\section*{Supraconvergence of the box scheme on irregular grids}

The vertex-centred box scheme for the one-dimensional Poisson equation has a truncation error of first order in the largest cell width where neighbouring widths differ by an amount proportional to that width and the charge density has a nonzero slope. Its nodal potentials are nevertheless accurate to second order, whatever the ratio of neighbouring widths. This gain of one order is called supraconvergence. Two derivations follow, one through the fluxes and one through a quadrature rule.

\subsection*{Problem, grid and scheme}

Let the permittivity $\varepsilon$ be constant and the charge density $\rho(x)$ be prescribed. With $f=\rho/\varepsilon$ the potential $\phi$ obeys
\begin{equation}
-\phi''(x)=f(x),\qquad 0<x<L, \label{eq:poisson}
\end{equation}
with given values $\phi(0)$ and $\phi(L)$. Assume that $f$ is twice continuously differentiable on $[0,L]$, and set $M_1=\max|f'|$ and $M_2=\max|f''|$.

The nodes are $0=x_0<x_1<\dots<x_N=L$. Cell $k$ is $[x_{k-1},x_k]$, with width $h_k=x_k-x_{k-1}$ and midpoint $m_k$, and $h=\max_k h_k$. The box of an interior node $x_i$ reaches from $m_i$ to $m_{i+1}$ and has width $b_i=(h_i+h_{i+1})/2$. The scheme sets $u_0=\phi(0)$, $u_N=\phi(L)$ and
\begin{equation}
-\frac{u_{i+1}-u_i}{h_{i+1}}+\frac{u_i-u_{i-1}}{h_i}=b_i f(x_i),\qquad 1\le i\le N-1. \label{eq:scheme}
\end{equation}

The truncation error $\tau_i$ is the residual left by the exact potential, divided by the box width:
\begin{equation}
\tau_i=\frac{1}{b_i}\left[-\frac{\phi(x_{i+1})-\phi(x_i)}{h_{i+1}}+\frac{\phi(x_i)-\phi(x_{i-1})}{h_i}\right]-f(x_i).
\end{equation}
A Taylor expansion about $x_i$, with $\phi''=-f$ and $\phi'''=-f'$, gives
\begin{equation}
\tau_i=\frac{h_{i+1}-h_i}{3}\,f'(x_i)+O(h^2). \label{eq:tau}
\end{equation}
The first term is of order $h$ wherever the width jumps by an amount proportional to $h$ and $f'\neq0$. The claim is that the nodal error $e_i=u_i-\phi(x_i)$ still satisfies $|e_i|\le Ch^2$, with $C$ independent of the grid.

\subsection*{Derivation 1: the error as a difference of fluxes}

\textbf{Step 1: flux error.} Let $F=-\phi'$, so that $F'=f$. The difference quotient in cell $k$ differs from the midpoint flux by
\begin{equation}
p_k=-\frac{\phi(x_k)-\phi(x_{k-1})}{h_k}-F(m_k)=\frac{1}{h_k}\int_{x_{k-1}}^{x_k}\bigl[F(x)-F(m_k)\bigr]dx .
\end{equation}
Write $F(x)-F(m_k)=f(m_k)(x-m_k)+R(x)$ with $|R(x)|\le M_1(x-m_k)^2/2$. The linear term integrates to zero about the midpoint, hence
\begin{equation}
|p_k|\le \frac{M_1h_k^2}{24}. \label{eq:p}
\end{equation}

\textbf{Step 2: source error.} The scheme replaces the integral of $f$ over a box by $b_if(x_i)$. For the right half of the box, integration by parts gives
\begin{equation}
\int_0^{h_{i+1}/2}\bigl[f(x_i+t)-f(x_i)\bigr]dt=\int_0^{h_{i+1}/2}\Bigl(\frac{h_{i+1}}{2}-t\Bigr)f'(x_i+t)\,dt .
\end{equation}
Replace $f'(x_i+t)$ by $f'(m_{i+1})$. The integral becomes $q_{i+1}$, where
\begin{equation}
q_k=\frac{h_k^2}{8}f'(m_k).
\end{equation}
Since $|f'(x_i+t)-f'(m_{i+1})|\le M_2(h_{i+1}/2-t)$, the replacement costs at most $M_2h_{i+1}^3/24$. The left half gives $-q_i$ in the same way, with a cost of at most $M_2h_i^3/24$. Together,
\begin{equation}
\int_{m_i}^{m_{i+1}}f\,dx-b_if(x_i)=q_{i+1}-q_i+r_i,\qquad |r_i|\le\frac{M_2}{24}\,(h_i^3+h_{i+1}^3). \label{eq:source}
\end{equation}

\textbf{Step 3: error equation.} Let $D_k=(e_k-e_{k-1})/h_k$ and $g_k=p_k+q_k$. Exact conservation reads $F(m_{i+1})-F(m_i)=\int_{m_i}^{m_{i+1}}f\,dx$. Inserting $u_i=\phi(x_i)+e_i$ in \eqref{eq:scheme} and using \eqref{eq:source} yields
\begin{equation}
D_{i+1}-D_i=b_i\tau_i=g_{i+1}-g_i+r_i. \label{eq:div}
\end{equation}
The first-order part of $\tau_i$ is thus a discrete divergence of $g_k$. By \eqref{eq:p} and the definition of $q_k$,
\begin{equation}
|g_k|\le M_1h_k^2\left(\frac1{24}+\frac18\right)=\frac{M_1h_k^2}{6}.
\end{equation}

\textbf{Step 4: summation.} Let $S_k=\sum_{i=1}^{k-1}r_i$ and $w_k=g_k+S_k$. Summing \eqref{eq:div} gives $D_k=w_k+C_0$ with one constant $C_0$ for all cells. Both end errors vanish, so $\sum_kh_kD_k=0$, which fixes $C_0=-\frac1L\sum_kh_kw_k$. Summing $h_kD_k$ up to node $i$ then gives
\begin{equation}
e_i=\Bigl(1-\frac{x_i}{L}\Bigr)\sum_{k\le i}h_kw_k-\frac{x_i}{L}\sum_{k>i}h_kw_k. \label{eq:esum}
\end{equation}
Each cell enters at most twice in the sum of the $|r_i|$, so
\begin{equation}
|S_k|\le\frac{M_2}{12}\sum_kh_k^3\le\frac{M_2Lh^2}{12}.
\end{equation}
The absolute weights in \eqref{eq:esum} add up to $2x_i(L-x_i)/L\le L/2$. Therefore
\begin{equation}
\boxed{\;|e_i|\le h^2\left(\frac{LM_1}{12}+\frac{L^2M_2}{24}\right)\;} \label{eq:bound1}
\end{equation}
No ratio of neighbouring widths appears in this bound.

\subsection*{Derivation 2: the scheme as a trapezoidal rule}

\textbf{Step 1: exact solution.} The Green function of $-d^2/dx^2$ with zero end values is
\begin{equation}
G(x,s)=\begin{cases} s(L-x)/L, & s\le x,\\ x(L-s)/L, & s\ge x.\end{cases}
\end{equation}
With $\ell(x)$ the straight line through the two end values,
\begin{equation}
\phi(x_i)=\ell(x_i)+\int_0^LG(x_i,s)f(s)\,ds. \label{eq:green}
\end{equation}

\textbf{Step 2: discrete solution.} Fix a node $x_j$ and consider the nodal values $v_i=G(x_i,x_j)$. They lie on a straight line of slope $(L-x_j)/L$ to the left of $x_j$ and on one of slope $-x_j/L$ to the right. The left side of \eqref{eq:scheme}, applied to $v$, is therefore $0$ for $i\ne j$ and $1$ for $i=j$. Applied to $\ell$ it is $0$. Consequently
\begin{equation}
u_i=\ell(x_i)+\sum_{j=1}^{N-1}b_j\,G(x_i,x_j)f(x_j). \label{eq:disc}
\end{equation}
This solution is unique: a difference of two solutions has the same slope in every cell and vanishes at both ends, so it is zero.

\textbf{Step 3: quadrature error.} Set $g(s)=G(x_i,s)f(s)$, which vanishes at $s=0$ and $s=L$. Since $b_j$ is half the sum of the adjacent widths, the sum in \eqref{eq:disc} is the composite trapezoidal rule for the integral in \eqref{eq:green}. The nodal error is its quadrature error. In cell $k$ let $\omega_k(s)=(s-x_{k-1})(x_k-s)/2$. Two integrations by parts give
\begin{equation}
\frac{h_k}{2}\bigl[g(x_{k-1})+g(x_k)\bigr]-\int_{x_{k-1}}^{x_k}g\,ds=\int_{x_{k-1}}^{x_k}\omega_k\,g''\,ds. \label{eq:peano}
\end{equation}
The kink of $G(x_i,s)$ lies at the node $s=x_i$, so $G$ is linear in $s$ inside every cell and
\begin{equation}
g''=2\,\frac{\partial G}{\partial s}f'+Gf''.
\end{equation}

\textbf{Step 4: estimate.} The weight $\omega_k$ is symmetric about $m_k$ and has integral $h_k^3/12$. For the linear function $G$ this means $\int\omega_kG\,ds=(h_k^2/12)\int G\,ds$ over the cell, and the same holds for the constant $|\partial G/\partial s|$. Summing \eqref{eq:peano} over all cells gives
\begin{equation}
|e_i|\le h^2\left[\frac{M_1}{6}\int_0^L\left|\frac{\partial G}{\partial s}\right|ds+\frac{M_2}{12}\int_0^LG\,ds\right].
\end{equation}
The two integrals are $2x_i(L-x_i)/L\le L/2$ and $x_i(L-x_i)/2\le L^2/8$. Hence
\begin{equation}
\boxed{\;|e_i|\le h^2\left(\frac{LM_1}{12}+\frac{L^2M_2}{96}\right)\;} \label{eq:bound2}
\end{equation}
The coefficient of $M_1$ agrees with \eqref{eq:bound1}; that of $M_2$ is smaller by a factor of 4.

\subsection*{Why a bound on the truncation error misses this}

From \eqref{eq:disc}, with the residual as source, $e_i=-\sum_jb_jG(x_i,x_j)\tau_j$. The trapezoidal rule integrates the piecewise linear $G$ exactly, so
\begin{equation}
|e_i|\le\max_j|\tau_j|\sum_jb_jG(x_i,x_j)=\frac{x_i(L-x_i)}{2}\max_j|\tau_j|\le\frac{L^2}{8}\max_j|\tau_j|.
\end{equation}
This estimate discards the signs of $\tau_j$ and yields first order. The cancellation in \eqref{eq:div} supplies the missing power of $h$.

\subsection*{A germanium pin diode on bisected grids}

Take a model diode of length $L=1600$ nm, with the p contact at $x=0$ and the n contact at $x=L$. Mobile carriers are left out, and the ionised dopants give the charge density
\begin{equation}
\rho(x)=qN_0\left(\frac{2x}{L}-1\right)^3,
\end{equation}
with $q$ the elementary charge and an assumed density $N_0=5 \times 10^{15}$ cm$^{-3}$. The charge is negative on the p side, positive on the n side and flat around zero in the middle. The static dielectric constant of Ge is $16.2$ at $300$ K (compiled value, Ioffe Institute).

With the scale $\Phi=qN_0L^2/\varepsilon=14.3$ V, choose $\phi(0)=0$ and $\phi(L)=\Phi/10=1.43$ V. In terms of $t=2x/L-1$ the exact potential is
\begin{equation}
\phi=\frac{\Phi}{16}\left(t-\frac{t^5}{5}+\frac45\right),
\end{equation}
whose field vanishes at both contacts.

Build each grid in two stages. First bisect the whole interval repeatedly until all cells have width $H$ and their number is a multiple of four. Then, in every group of four neighbours, bisect the first and the last cell once more. The widths in a group are
\begin{equation}
\frac H2,\ \frac H2,\ H,\ H,\ \frac H2,\ \frac H2 .
\end{equation}
The next grid repeats this with $H$ halved. Two nodes in each group see a width jump of $\pm H/2$, so their share of all nodes does not shrink under refinement.

At the first such node, $x=H$, equation \eqref{eq:tau} gives a truncation error whose leading term is $Hf'(0)/6=(qN_0/\varepsilon)(H/L)$. It is of first order and does not vanish. For the potential, $M_1=6\Phi/L^3$ and $M_2=24\Phi/L^4$, so \eqref{eq:bound2} becomes $|e_i|\le\frac34\Phi(H/L)^2$. Solving \eqref{eq:scheme} on two successive grids gives:

\begin{center}
\begin{tabular}{cccc}
\hline
$H$ (nm) & $\tau/(qN_0/\varepsilon)$ at $x=H$ & $e$ at $x=L/4$ (mV) & bound \eqref{eq:bound2} (mV)\\
\hline
100 & 0.0428 & 1.09 & 41.9\\
50 & 0.0261 & 0.273 & 10.5\\
\hline
\end{tabular}
\end{center}

Halving $H$ divides the listed truncation error by 1.64 and the nodal error at $x=L/4$ by 4. The truncation error therefore understates the rate at which the potential at this node converges.

$H$ is halved repeatedly from 100 nm to 12.5 nm in the figure, at fixed $L=1600$ nm, with $\tau$ in units of $qN_0/\varepsilon$ and $e$ in units of $\Phi$. The truncation error at $x=H$ approaches its first-order leading term $H/L$, while the nodal error at $x=L/4$ falls parallel to the second-order bound and stays well below it.

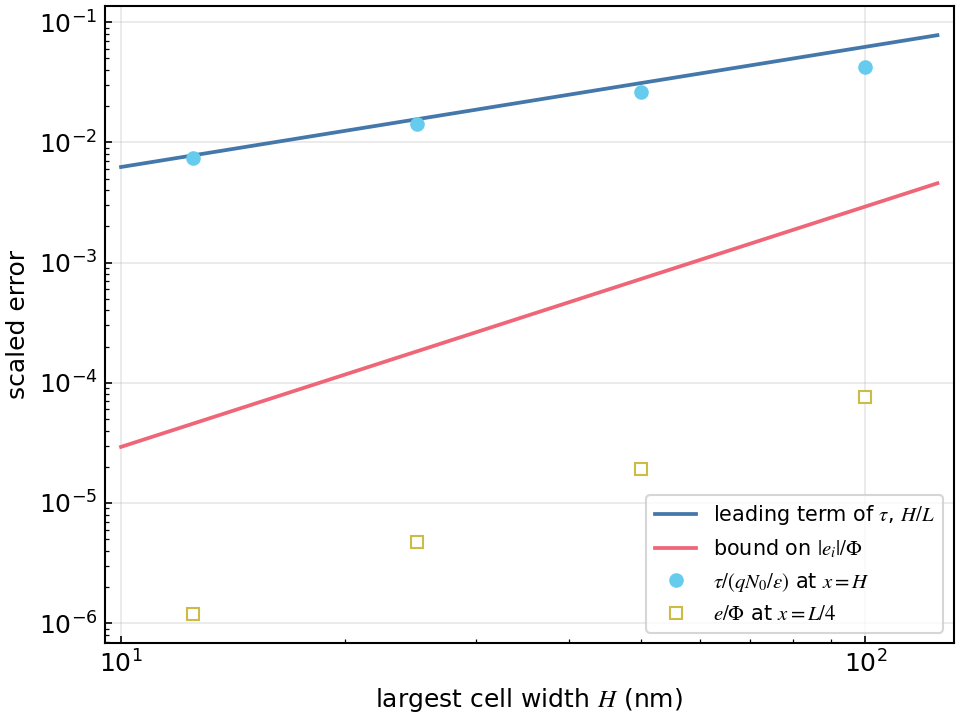

\subsection*{What each route assumes}

\textbf{Shared premises.} Both routes take constant permittivity, a charge density that does not depend on the potential, Dirichlet values at both ends, and the charge sampled at the nodes with weights $b_i$. Both use bounded $f'$ and $f''$. Neither restricts the ratio of neighbouring cell widths.

\textbf{The flux route} assumes local conservation over boxes whose faces are the cell midpoints. The midpoint position removes the linear term in Step 1, and the two Dirichlet values fix the constant $C_0$ in Step 4. It needs no formula for the Green function.

\textbf{The quadrature route} assumes the explicit Green function for constant permittivity. It uses two of its properties: its nodal values solve the discrete problem with a unit source, and its kink falls on a node. It needs no separate estimate of the flux or of the truncation error.